# First supply droop of an inductively fed chip

**Circuit and conventions.** An ideal source of constant voltage $V_s$ feeds the die through an inductance $L$ and a resistance $R$ in series. An ideal capacitance $C$ lies across the die supply. The load current does not depend on the die voltage. It has been constant long enough for a steady state, and at $t=0$ it rises abruptly by $I>0$. The droop $u(t)$ is the die voltage just before the step minus the die voltage at time $t$, so a fall in voltage counts as positive. The first peak $u_p$ is the value of $u$ at the first time $t_p>0$ with $du/dt=0$. Two abbreviations are used:

$$Z=\sqrt{L/C},\qquad T=\sqrt{LC}.$$

**Result.** To first order in $R$,

$$u_p = I\left[\sqrt{\frac{L}{C}}+\left(1-\frac{\pi}{4}\right)R\right].$$

For a processor step of 10 A with $L=$ 10 pH, $C=$ 200 nF and an assumed series resistance of 1 mΩ, this gives a first droop of 72.86 mV.

Problems 1 to 4 prove the formula. Problem 5 gives the peak in closed form for $0\le R<2Z$ and the next term of the expansion. Problem 6 applies both to the processor step.

## Problem 1: Equations of the droop

Let $j(t)$ be the rise of the feed current above its value before the step. Show that for $t>0$

$$u=L\frac{dj}{dt}+Rj,\qquad C\frac{du}{dt}=I-j,\qquad u(0)=j(0)=0,$$

and that $u$ therefore obeys

$$LC\,\frac{d^2u}{dt^2}+RC\,\frac{du}{dt}+u=RI,\qquad u(0)=0,\quad \frac{du}{dt}(0^+)=\frac{I}{C}.$$

**Solution.** Let the load current before the step be $I_0$. In the steady state the capacitor carries no current and the inductor has no voltage across it. The feed current is then $I_0$ and the die voltage is $V_s-RI_0$.

After the step the feed current is $I_0+j$ and the die voltage is $V_s-RI_0-u$. The voltage across the feed is the source voltage minus the die voltage:

$$RI_0+u=L\frac{dj}{dt}+R(I_0+j).$$

The terms $RI_0$ cancel, which leaves the first equation.

At the die node the feed current supplies the load and charges the capacitor. The capacitor voltage changes at the rate $-du/dt$, so

$$I_0+j=I_0+I-C\frac{du}{dt},$$

which is the second equation. The voltage of a capacitor and the current of an inductor are continuous when the currents and voltages are finite. Hence $u(0)=j(0)=0$, and the second equation gives $du/dt=I/C$ just after the step.

Inserting $j=I-C\,du/dt$ into the first equation gives

$$u=-LC\frac{d^2u}{dt^2}+RI-RC\frac{du}{dt},$$

which is the stated equation for $u$. The earlier current $I_0$ has dropped out: the droop depends on the step alone.

## Problem 2: The peak without resistance

Show that for $R=0$

$$u=IZ\sin\frac{t}{T},\qquad j=I\left(1-\cos\frac{t}{T}\right),$$

so that the first peak is $u_p=IZ$ at $t_p=\pi T/2$.

**Solution.** Both functions vanish at $t=0$. Their derivatives satisfy the two circuit equations:

$$C\frac{du}{dt}=\frac{CZ}{T}\,I\cos\frac{t}{T}=I\cos\frac{t}{T}=I-j,$$

$$L\frac{dj}{dt}=\frac{L}{T}\,I\sin\frac{t}{T}=IZ\sin\frac{t}{T}=u.$$

Here $CZ=T$ and $L/T=Z$ were used. A linear system with given initial values has one solution, so this is it. The derivative of $u$ is proportional to $\cos(t/T)$ and first vanishes at $t/T=\pi/2$, where the sine equals 1.

At that moment $j=I$: the feed has caught up with the load, and the capacitor has stopped discharging. Since $Z$ varies as $C^{-1/2}$, halving this droop at fixed $L$ takes four times the capacitance.

## Problem 3: Energy balance at the peak

Show that for any $R\ge 0$ for which a first peak exists,

$$\tfrac12 C u_p^2=\tfrac12 L I^2+R\int_0^{t_p} j\,(I-j)\,dt,$$

and that $R>0$ makes $u_p$ larger than $IZ$.

**Solution.** Multiply the first circuit equation by $I-j$, and on the left replace $I-j$ by $C\,du/dt$:

$$C\,u\,\frac{du}{dt}=L\,(I-j)\frac{dj}{dt}+R\,j\,(I-j).$$

Integrate from $0$ to $t_p$. The left side gives $\tfrac12Cu_p^2$. At the peak $du/dt=0$, so the second circuit equation gives $j(t_p)=I$. The inductive term becomes

$$L\int_0^{I}(I-j)\,dj=\tfrac12LI^2 .$$

This proves the balance.

For the sign of the last integral, note that $du/dt$ starts at $I/C>0$ and has no zero before $t_p$. Hence $I-j>0$ and $u>0$ for $0<t<t_p$. The first circuit equation, solved for $j$, reads

$$j(t)=\frac1L\int_0^t e^{-R(t-s)/L}\,u(s)\,ds,$$

which is positive on the same interval. The integrand $j(I-j)$ is therefore positive. For $R>0$ it follows that $\tfrac12Cu_p^2>\tfrac12LI^2$, which means $u_p>IZ$.

## Problem 4: The first-order coefficient

Show that

$$u_p=IZ+\left(1-\frac{\pi}{4}\right)RI+O(R^2).$$

**Solution.** The integral in the energy balance is multiplied by $R$. To first order it can therefore be evaluated with the solution for $R=0$, provided that $j$ and $t_p$ depend smoothly on $R$ near zero.

They do. The solution of a linear system with constant coefficients is smooth in those coefficients. At $R=0$ and $t=\pi T/2$ the second derivative of $u$ is $-IZ/T^2$, which is not zero. By the implicit function theorem the zero of $du/dt$ then moves smoothly with $R$.

With $\tau=t/T$ and the current from Problem 2,

$$\int_0^{t_p}j(I-j)\,dt=I^2T\int_0^{\pi/2}(1-\cos\tau)\cos\tau\,d\tau+O(R)=I^2T\left(1-\frac{\pi}{4}\right)+O(R).$$

The 1 is the integral of $\cos\tau$, and $\pi/4$ is the integral of $\cos^2\tau$.

Now write $u_p=IZ+\delta$ with $\delta=O(R)$. Since $CZ^2=L$, the left side of the balance is

$$\tfrac12Cu_p^2=\tfrac12LI^2+CIZ\,\delta+O(R^2).$$

Comparison of the first-order terms gives

$$\delta=\frac{R\,I^2T}{CIZ}\left(1-\frac{\pi}{4}\right)=\left(1-\frac{\pi}{4}\right)RI,$$

because $T=CZ$. This is the stated result.

## Problem 5: Closed form and the next term

Let $0\le R<2Z$ and define the angle $\varphi$ by $\sin\varphi=R/(2Z)$ with $0\le\varphi<\pi/2$. Show that

$$u_p=IR+IZ\exp\left[-\left(\frac{\pi}{2}+\varphi\right)\tan\varphi\right],\qquad t_p=T\,\frac{\pi/2+\varphi}{\cos\varphi},$$

that no later peak is higher, and that

$$u_p=I\left[Z+\left(1-\frac{\pi}{4}\right)R+\left(\frac{\pi^2}{8}-1\right)\frac{R^2}{4Z}\right]+O(R^3).$$

**Solution.** With $\tau=t/T$ and $y=u/(IZ)$ the equation of Problem 1 becomes

$$y''+2\sin\varphi\;y'+y=2\sin\varphi,\qquad y(0)=0,\quad y'(0)=1,$$

where primes denote derivatives with respect to $\tau$. A constant solution is $2\sin\varphi$. The homogeneous equation has the exponents $-\sin\varphi\pm i\cos\varphi$, so

$$y=2\sin\varphi+e^{-\tau\sin\varphi}\left[A\cos(\tau\cos\varphi)+B\sin(\tau\cos\varphi)\right].$$

The condition $y(0)=0$ gives $A=-2\sin\varphi=-\sin2\varphi/\cos\varphi$. The condition $y'(0)=1$ reads $-A\sin\varphi+B\cos\varphi=1$ and gives

$$B=\frac{1-2\sin^2\varphi}{\cos\varphi}=\frac{\cos2\varphi}{\cos\varphi}.$$

The two terms combine into one sine:

$$y=2\sin\varphi+\frac{e^{-\tau\sin\varphi}}{\cos\varphi}\sin(\tau\cos\varphi-2\varphi).$$

Differentiation and the addition theorem for the cosine give

$$y'=\frac{e^{-\tau\sin\varphi}}{\cos\varphi}\cos(\tau\cos\varphi-\varphi).$$

The first positive zero lies at $\tau\cos\varphi=\pi/2+\varphi$, which is the stated $t_p$. There the sine in $y$ equals $\sin(\pi/2-\varphi)=\cos\varphi$ and cancels the denominator. This leaves

$$y_p=2\sin\varphi+\exp\left[-\left(\frac{\pi}{2}+\varphi\right)\tan\varphi\right].$$

Multiplication by $IZ$, with $2Z\sin\varphi=R$, gives the closed form for $u_p$.

Later maxima follow at intervals of $2\pi$ in $\tau\cos\varphi$. The sine has the same value at each of them, while the factor $e^{-\tau\sin\varphi}$ does not grow. No later peak is therefore higher than the first.

For the expansion put $\zeta=\sin\varphi=R/(2Z)$. Both $\varphi$ and $\tan\varphi$ equal $\zeta+O(\zeta^3)$, so the exponent is $-\pi\zeta/2-\zeta^2+O(\zeta^3)$ and

$$y_p=1+\left(2-\frac{\pi}{2}\right)\zeta+\left(\frac{\pi^2}{8}-1\right)\zeta^2+O(\zeta^3).$$

Inserting $\zeta=R/(2Z)$ and multiplying by $IZ$ gives the stated series. Its first two terms agree with Problem 4, which was derived from the energy balance. The third term is positive because $\pi^2>8$.

## Problem 6: A processor step

A processor raises its current by 10 A. The feed has $L=$ 10 pH and the assumed $R=$ 1 mΩ, and the die capacitance is $C=$ 200 nF.

(a) Find the first droop and its time.

(b) Find the die capacitance that limits the first droop to a prescribed 60 mV, with $I$, $L$ and $R$ unchanged.

**Solution to (a).** The characteristic impedance is $Z=\sqrt{L/C}=$ 7.07 mΩ. The ratio $R/(2Z)$ is 0.0707, which is below 1, so the closed form of Problem 5 applies as well.

| Quantity | Formula | Value |
|---|---|---|
| Droop without resistance | $IZ$ | 70.71 mV |
| First-order resistive part | $(1-\pi/4)RI$ | 2.146 mV |
| First droop, first order | sum of the two | 72.86 mV |
| First droop, closed form | Problem 5 | 72.94 mV |
| Time of the peak | Problem 5 | 2.33 ns |
| Final droop | $RI$ | 10 mV |

The first-order value lies 0.0863 mV below the closed form. The second-order term of Problem 5 supplies 0.0826 mV of this difference. The final droop follows from the equation of Problem 1 when all derivatives vanish.

The series resistance $R$ is varied in the plot of the first droop, with $I=$ 10 A, $L=$ 10 pH and $C=$ 200 nF held fixed. The first-order formula follows the closed form closely at small $R$ and falls increasingly below it as $R$ grows. The second-order term closes part of the gap.

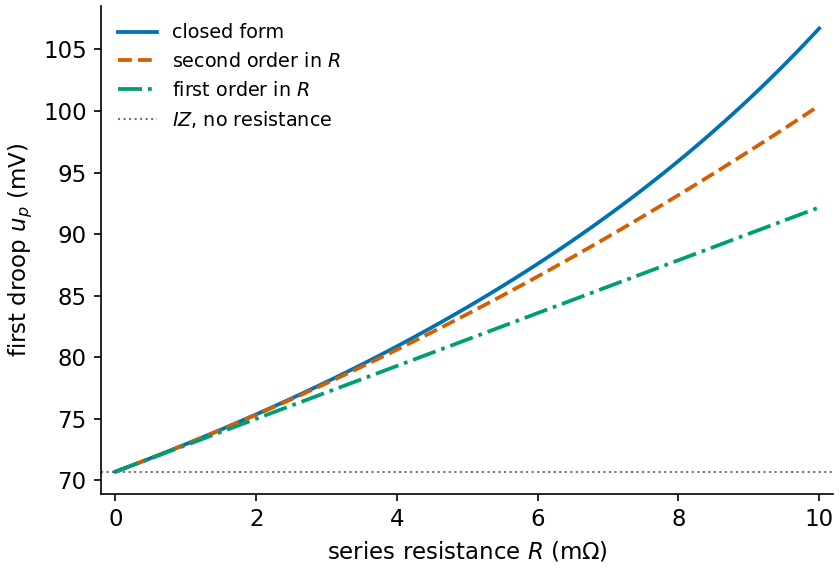

**Solution to (b).** Call the limit $u_m$. Solving the first-order formula for $C$ gives

$$C=\frac{L}{\left[u_m/I-(1-\pi/4)R\right]^2},$$

which is 298.8 nF.

The closed form gives the capacitance without the expansion in $R$. Division by $IR$ and the relation $Z=R/(2\sin\varphi)$ turn it into

$$\frac{u_m}{IR}=1+\frac{1}{2\sin\varphi}\exp\left[-\left(\frac{\pi}{2}+\varphi\right)\tan\varphi\right].$$

The right side falls steadily as $\varphi$ grows from $0$ to $\pi/2$, so there is one root. It lies at $\sin\varphi=$ 0.08658. With $C=L/Z^2=4L\sin^2\varphi/R^2$ the required capacitance is 299.9 nF, which is 1.50 times the original value.